\section*{The spectrum as a probability density}

\textbf{Student.} In an alloy each DX centre has its own surroundings, so an isothermal capacitance transient is a mixture of exponentials. How can one width separate the exponential part from the spread of energies?

\textbf{Lecturer.} Take a model: DX-like electron traps in n-type Al$_x$Ga$_{1-x}$As with $x=0.3$. All traps are full at $t=0$, there is no recapture, and the capacitance change is linear in the trapped charge. A trap of energy $E$ empties at the rate $e(E)=A\,e^{-E/kT}$, with one prefactor $A$ for all traps at a given temperature. The energies have a Gaussian density $g(E)$ with mean $E_0$ and standard deviation $s_E$. Trapped electrons lower the capacitance, so it rises towards its final value:
\begin{equation}
C(t)=C_\infty-C_d\int g(E)\,e^{-e(E)t}\,dE,\qquad C_d>0 .
\end{equation}
The spectrum is the normalised logarithmic derivative,
\begin{equation}
S=\frac{1}{C_d}\,\frac{dC}{d\ln t}=\frac{t}{C_d}\frac{dC}{dt}.
\end{equation}
For a falling transient one takes $-t\,dC/dt$ instead, again divided by the positive total amplitude.

\textbf{Student.} Why call its width a variance? It is a signal, not a set of random events.

\textbf{Lecturer.} It is non-negative, and its area over $\ln t$ is $[C(\infty)-C(0)]/C_d=1$. It therefore has the properties of a probability density. Define
\begin{equation}
\tau_0=A^{-1}e^{E_0/kT},\quad u=\ln\frac{t}{\tau_0},\quad
\sigma=\frac{s_E}{kT},\quad z=\frac{E-E_0}{s_E}.
\end{equation}
Then $\ln[e(E)t]=u-\sigma z$, and
\begin{equation}
S(u)=\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,
f(u-\sigma z)\,dz,\qquad f(w)=e^{w-e^w}.
\end{equation}
This is the density of a sum $u=w+\sigma z$ of two independent variables. One carries the exponential decay, the other the energy.

\section*{Dimensional analysis}

\textbf{Student.} You have $A$, $E_0$, $s_E$, $T$ and $t$. Surely the width can depend on all of them.

\textbf{Lecturer.} Count what enters $C_\infty-C(t)$: the amplitude $C_d$, the times $t$ and $\tau_0$, and the energies $s_E$ and $kT$. With the signal itself that is six quantities in three independent dimensions, capacitance, time and energy. Three dimensionless groups remain, so
\begin{equation}
\frac{C_\infty-C(t)}{C_d}=G\!\left(\frac{t}{\tau_0},\frac{s_E}{kT}\right).
\end{equation}
The prefactor and the mean energy act through $\tau_0$. Changing $\tau_0$ translates the curve along $\ln t$, and a translation leaves the variance unchanged. Hence the variance $V$ is a function of $\sigma$ alone. Making $A$ or $E_0$ large or small gives no correction to it.

\textbf{Student.} Dimensional analysis does not give the function.

\textbf{Lecturer.} The moment generating function does. With $x=e^w$ and $r>-1$,
\begin{equation}
\int_{-\infty}^{\infty}e^{rw}f(w)\,dw=\int_0^\infty x^r e^{-x}\,dx=\Gamma(1+r).
\end{equation}
The Gaussian contributes a factor $e^{\sigma^2r^2/2}$, so the logarithm of the full generating function is
\begin{equation}
K(r)=\ln\Gamma(1+r)+\tfrac12\sigma^2r^2 .
\end{equation}
Its first derivative at $r=0$ is the mean, $-\gamma$, with $\gamma$ Euler's constant. Its second derivative is
\begin{equation}
\boxed{\,V=\frac{\pi^2}{6}+\left(\frac{s_E}{kT}\right)^2\,}
\end{equation}
The third derivative, $-2\zeta(3)$, is the third central moment. It comes from the exponential part, because the Gaussian is symmetric.

\textbf{Student.} Then I can read off the full width at half maximum and convert it with the Gaussian factor.

\textbf{Lecturer.} Try that at $\sigma=0$. Half maximum means $xe^{1-x}=1/2$, whose two roots have a logarithmic separation of 2.45. The Gaussian conversion, squared width divided by $8\ln2$, gives a variance of 1.08, while $\pi^2/6$ is 1.64. The conversion underestimates the intrinsic variance. The addition rule belongs to second moments, so compute the second moment.

\section*{Small and large spread}

\textbf{Student.} Give me the limits for the standard width $W=\sqrt V$.

\textbf{Lecturer.} Expand the square root about its larger term:
\begin{equation}
W=\frac{\pi}{\sqrt6}\left(1+\frac{3\sigma^2}{\pi^2}+O(\sigma^4)\right),
\qquad \sigma\to0,
\end{equation}
\begin{equation}
W=\sigma+\frac{\pi^2}{12\sigma}+O(\sigma^{-3}),\qquad \sigma\to\infty .
\end{equation}
A small spread enters quadratically. For a large spread the width is linear in $\sigma$, and the exponential part is the correction. The two variances are equal at
\begin{equation}
\sigma_*=\frac{\pi}{\sqrt6},\qquad kT_*=\frac{\sqrt6}{\pi}\,s_E .
\end{equation}

\textbf{Student.} Near $\sigma_*$ both expansions must be useless.

\textbf{Lecturer.} Let $q$ be the smaller variance divided by the larger. Each two-term form replaces $\sqrt{1+q}$ by $1+q/2$. The ratio $(1+q/2)/\sqrt{1+q}$ has the logarithmic derivative $q/[2(1+q)(2+q)]$, which is positive for $q>0$. The overestimate thus grows up to the crossover, $q=1$, where it is 6.07 percent. If you switch forms there, that is the largest error.

Both two-term forms run above the full width and cross each other at $\sigma_*=1.28$, each following the full curve closely on its own side. The plot shows $W$ and its two expansions against $\sigma$, the only parameter on which the width depends.

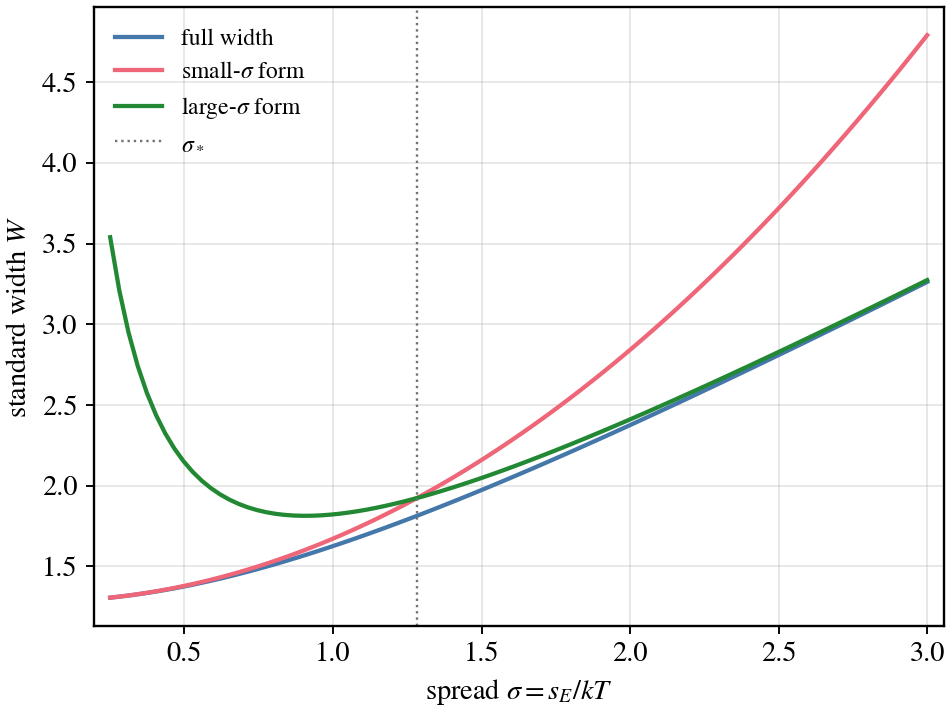

\textbf{Student.} Does the peak follow the same crossover?

\textbf{Lecturer.} It has its own. For small $\sigma$, expand $f(u-\sigma z)$ and average over $z$:
\begin{equation}
S(u)=f(u)+\tfrac12\sigma^2f''(u)+O(\sigma^4).
\end{equation}
At $u=0$ we have $f=e^{-1}$, $f'=0$ and $f''=f'''=-e^{-1}$. Setting $S'(u)=0$ gives
\begin{equation}
u_p=-\frac{\sigma^2}{2}+O(\sigma^4),\qquad
S_p=\frac1e\left(1-\frac{\sigma^2}{2}+O(\sigma^4)\right).
\end{equation}
The peak moves to shorter times although the mean of $u$ stays at $-\gamma$.

\textbf{Student.} That shift cannot continue quadratically.

\textbf{Lecturer.} For large $\sigma$, expand the broad Gaussian instead. Write $d=u-w$, with $\langle\cdot\rangle$ an average over $f(w)$. Then
\begin{equation}
S(u)=\frac{1}{\sigma\sqrt{2\pi}}\left\langle e^{-d^2/2\sigma^2}\right\rangle,
\qquad
\langle d\rangle-\frac{\langle d^3\rangle}{2\sigma^2}+O(\sigma^{-4})=0
\end{equation}
at the peak. To leading order $u_p=-\gamma$, where $\langle d^3\rangle$ is minus the third central moment of $w$, namely $2\zeta(3)$. Therefore
\begin{equation}
u_p=-\gamma+\frac{\zeta(3)}{\sigma^2}+O(\sigma^{-4}),
\end{equation}
\begin{equation}
S_p=\frac{1}{\sigma\sqrt{2\pi}}\left(1-\frac{\pi^2}{12\sigma^2}
+O(\sigma^{-4})\right).
\end{equation}
The leading height laws intersect at $\sigma=e/\sqrt{2\pi}$, which is 1.08. The leading position laws, $-\sigma^2/2$ and $-\gamma$, intersect at $\sigma=\sqrt{2\gamma}$, which is 1.07. The variance crossover is at 1.28. A crossover belongs to the quantity being read.

\section*{Composition and temperature}

\textbf{Student.} Where does the aluminium fraction enter? So far $s_E$ is just a number you chose.

\textbf{Lecturer.} Add a site model. Let $N=12$ cation sites, an assumed number, influence a trap. Each is occupied independently by Al with probability $x$, and each Al atom shifts the trap energy by an assumed $\Delta=12$ meV. One site has occupation variance $x(1-x)$, so
\begin{equation}
s_E^2=N\Delta^2x(1-x),\qquad
\sigma^2=\frac{N\Delta^2}{(kT)^2}\,x(1-x).
\end{equation}
For our composition $s_E$ is 19.0 meV. This is a result of the model. The spread is linear in $\Delta$ and grows as $\sqrt N$. At small $x$ the excess variance is linear in $x$, with relative correction $-x$. Near $x=1$ the same holds with $1-x$ in place of $x$.

\textbf{Student.} But that distribution is binomial. You assumed a Gaussian.

\textbf{Lecturer.} The variance of a sum of independent variables needs finite variances, not a Gaussian shape. The boxed rule survives. For the peak and the time window I replace the binomial by a Gaussian of equal variance, as a further premise.

\textbf{Student.} Is there a composition at which alloy broadening takes over?

\textbf{Lecturer.} Equate $\sigma^2$ with $\pi^2/6$:
\begin{equation}
x_*(1-x_*)=B,\qquad B=\frac{\pi^2(kT)^2}{6N\Delta^2},\qquad
x_*=\frac{1-\sqrt{1-4B}}{2}.
\end{equation}
This is the lower crossover; the upper one is $1-x_*$. For small $B$, $x_*=B+B^2+O(B^3)$. Since $x(1-x)\le1/4$, real solutions require
\begin{equation}
kT\le\frac{\Delta}{\pi}\sqrt{\frac{3N}{2}} .
\end{equation}
The limiting temperature is 188 K. At 200 K no composition makes the alloy part dominant in this model. At 150 K the lower crossover lies at $x_*=0.198$, below our composition.

\textbf{Student.} And at fixed composition?

\textbf{Lecturer.} Keep $s_E$ independent of temperature. The crossover is then at $T_*=172$ K. Cooling raises the alloy variance as $T^{-2}$; heating leaves the intrinsic term:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\sigma$ & $V$ & $\sigma^2/V$\\ \hline
100 & 2.21 & 6.53 & 0.748\\
150 & 1.47 & 3.82 & 0.569\\
200 & 1.11 & 2.87 & 0.426\\
300 & 0.737 & 2.19 & 0.248
\end{tabular}
\end{center}

On an energy scale the width is
\begin{equation}
kT\sqrt V=\sqrt{s_E^2+\frac{\pi^2(kT)^2}{6}} .
\end{equation}
It tends to $s_E$ at low temperature, with leading correction $\pi^2(kT)^2/(12s_E)$. At high temperature it tends to $\pi kT/\sqrt6$, with leading correction $\sqrt6\,s_E^2/(2\pi kT)$.

\textbf{Student.} Suppose the prefactor also varies from trap to trap. Your subtraction then blames the energy for everything.

\textbf{Lecturer.} Correct. If $\ln A$ has standard deviation $s_A$ and is independent of $E$, then $\ln\tau=-\ln A+E/kT$ gives
\begin{equation}
V=\frac{\pi^2}{6}+s_A^2+\frac{s_E^2}{k^2T^2}.
\end{equation}
With $s_A$ and $s_E$ independent of temperature, plot $V$ against $T^{-2}$. The slope is $(s_E/k)^2$, and an intercept above $\pi^2/6$ measures $s_A^2$. One temperature cannot separate these two terms. From here on, $s_A=0$ again.

\section*{What limits the inferred spread}

\textbf{Student.} At high temperature I subtract two nearly equal numbers. That looks dangerous.

\textbf{Lecturer.} Quantify it. From $s_E=kT\sqrt{V-\pi^2/6}$ at a known temperature,
\begin{equation}
\frac{\delta s_E}{s_E}=\frac{V}{2(V-\pi^2/6)}\frac{\delta V}{V}
=\frac12\left(1+\frac{\pi^2}{6\sigma^2}\right)\frac{\delta V}{V}
\end{equation}
to first order in $\delta V$. For large $\sigma$ the relative error is halved. For small $\sigma$ it is amplified as $\sigma^{-2}$. At $\sigma_*$ the two relative errors are equal. Take a variance error of 5 percent: the spread error is 5.87 percent at 200 K and 10.1 percent at 300 K.

\textbf{Student.} My record also starts late. The integral from $-\infty$ is a fiction.

\textbf{Lecturer.} Let the record start at $t_1$ and extend past the end of the decay. Put $L=\ln(\tau_0/t_1)$. Far to the left $f(w)\simeq e^w$, and averaging over the Gaussian gives
\begin{equation}
S(u)\simeq e^{u+\sigma^2/2},\qquad e^{u+3\sigma^2/2}\ll1 .
\end{equation}
The second condition comes from the next term, $-e^{2u+2\sigma^2}$. The lost area is $\epsilon=e^{-L+\sigma^2/2}$. With $\ell=L-\gamma$, the lost second moment about the original mean is
\begin{equation}
e^{\sigma^2/2}\int_{-\infty}^{-L}(u+\gamma)^2e^u\,du
=\epsilon(\ell^2+2\ell+2).
\end{equation}
Renormalising the remaining area adds $\epsilon V$. The displacement of the mean enters squared, beyond first order in $\epsilon$. Thus
\begin{equation}
\delta V\simeq-\epsilon\left(\ell^2+2\ell+2-V\right).
\end{equation}

\textbf{Student.} So an area loss of $\epsilon$ is not a variance loss of $\epsilon$.

\textbf{Lecturer.} No, the distant tail is weighted by $\ell^2$. Take 200 K, an assumed $\tau_0=10$ ms and a record starting at 0.01 ms. The lost area is 0.184 percent, while $\delta V=-0.0955$. To first order this changes the inferred $s_E$ by −3.91 percent. An earlier start reduces the bias as $t_1\ln^2(\tau_0/t_1)$ to leading order.

\textbf{Student.} Then the peak would be safer. Could I identify its time with $\tau_0$?

\textbf{Lecturer.} For these values, maximising $S(u)$ numerically gives $u_p=-0.270$, a peak time of 7.63 ms. The mean of $\ln t$ corresponds to $\tau_0e^{-\gamma}$, or 5.61 ms. Neither is $\tau_0$. The mean has a known offset that does not depend on the spread. So use the first moment for $\tau_0$, and the second, after removing $\pi^2/6$ and the window bias, for $s_E$.